Your 0.03 Å is a correct reading of panel (a), but it is not "the proton's wavelength showing through", and it shouldn't be carried over to the other two collisions. The wavelength is indeed 0.030 Å for a 100 eV proton meeting a silicon atom, measured in the centre-of-mass frame. That it falls so close to the crossing of the dashed and dash-dotted lines is a coincidence of this one impact parameter $b$.

Two things spread the deflection angle. Squeezing the incoming wave to an rms width $\Delta b$ gives it a spread of sideways directions, at least $1/(2k\Delta b)$ in radians, where $k$ is the wave number. Widening it lets it sample a range of impact parameters, and these are deflected differently. That part is $s\,\Delta b$, where $s$ is the steepness with which the deflection angle changes with $b$. The wavelength controls only the first part. The second belongs to the atom's repulsion and to where you aim.

Now follow the three minima in panel (b), from light blue to yellow to green.

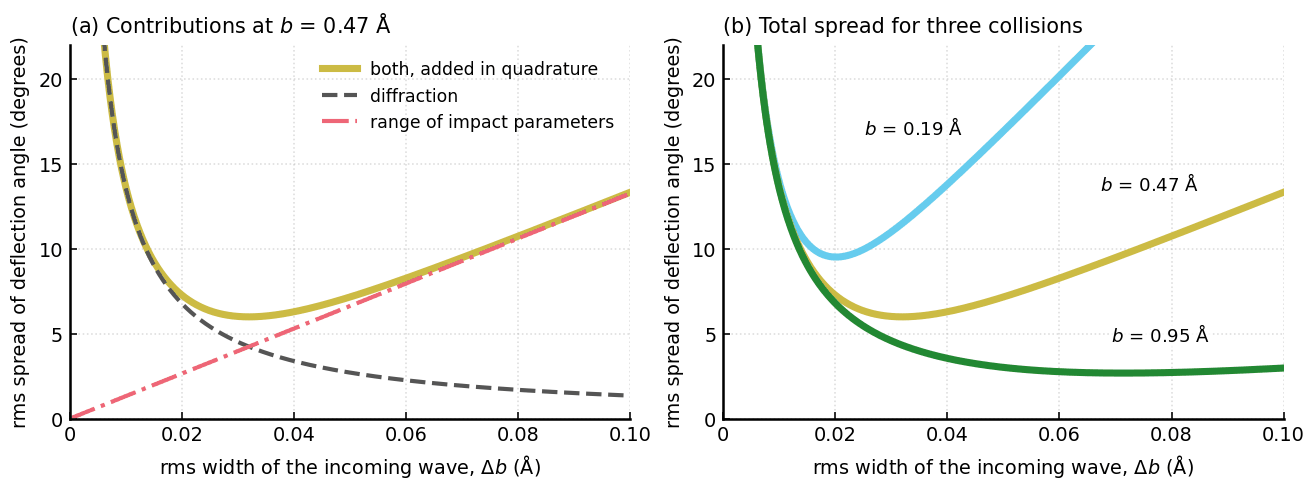

The proton, its energy and its wavelength are the same for all three curves, which is why they merge at the far left. Yet the minimum moves a long way to the right as the collision becomes more distant. If the wavelength set the best width, the minima would stand above one another.

The two contributions have a fixed product, so the sum of their squares is smallest when they are equal:

$$\Delta b_{\rm best}=\frac{1}{\sqrt{2ks}}$$

You can use this backwards. The green minimum lies at about 0.07 Å and the light-blue one at about 0.02 Å, a ratio of 3.5. The steepness must therefore differ by about $3.5^2\approx12$. From the positions of two minima you have learned how much more sharply the close collision responds to a small error in aim.

**Which width for your simulation?**

You want one packet width for all three collisions, with each deflection standing clear of its own spread. For that, the height of a curve in degrees isn't enough. It has to be compared with the deflection itself, which is 103° at $b=0.19$ Å, 40° at 0.47 Å and only 9.3° at 0.95 Å.

Try your 0.03 Å first. Light blue reads about 11°, which is 11% of its deflection. Yellow reads about 6°, or 15%. Then read green at the same width and divide by 9.3°: the spread is about half the deflection. The lowest curve in the panel is the one in trouble.

So let green decide, and go towards its minimum. You needn't go all the way, because that minimum is very flat. Slide your eye from 0.07 Å back to 0.06 Å: green hardly changes, while the other two curves drop noticeably. At 0.06 Å the balance is

| $b$ (Å) | spread ÷ deflection |
|---|---|
| 0.19 | 20° / 103° ≈ 0.19 |
| 0.47 | 8.3° / 40° ≈ 0.21 |
| 0.95 | green reading / 9.3° ≈ 0.3 |

I would take **0.06 Å**, twice your value. The distant collision gains a lot, and the close ones can afford what they lose.

A different purpose gives a different width:

- **Smallest worst-case spread in degrees**, for instance because your angular bins all have the same size: use the light-blue minimum. That curve is the highest wherever the three can be told apart, so it alone sets the worst case.
- **Only the $b=0.47$ Å collision**: keep your 0.03 Å. But expect the spread given by the yellow curve, not the height of the crossing below it. Two equal contributions added in quadrature give $\sqrt2$ times either one, so a crossing a little above 4° means a total of about 6°.

**Before you fix the number**

The rising part of each curve assumes that the deflection angle changes linearly with $b$ across the packet. At $b=0.19$ Å, a width of 0.06 Å is already about a third of the impact parameter, so treat that 20° as an estimate and run this case first. The curves also assume a packet that isn't focused. A suitably converging wave can offset part of the spread from the range of impact parameters, and then the best width changes.

Finally, the steepness comes from classical deflection in a standard screened-Coulomb repulsion between a proton and one free silicon atom. Bonding is left out, and it matters more the farther out you aim. If you change the potential or the energy, recompute $s$ and $k$ and put them into the formula above; don't scale the width with the wavelength alone.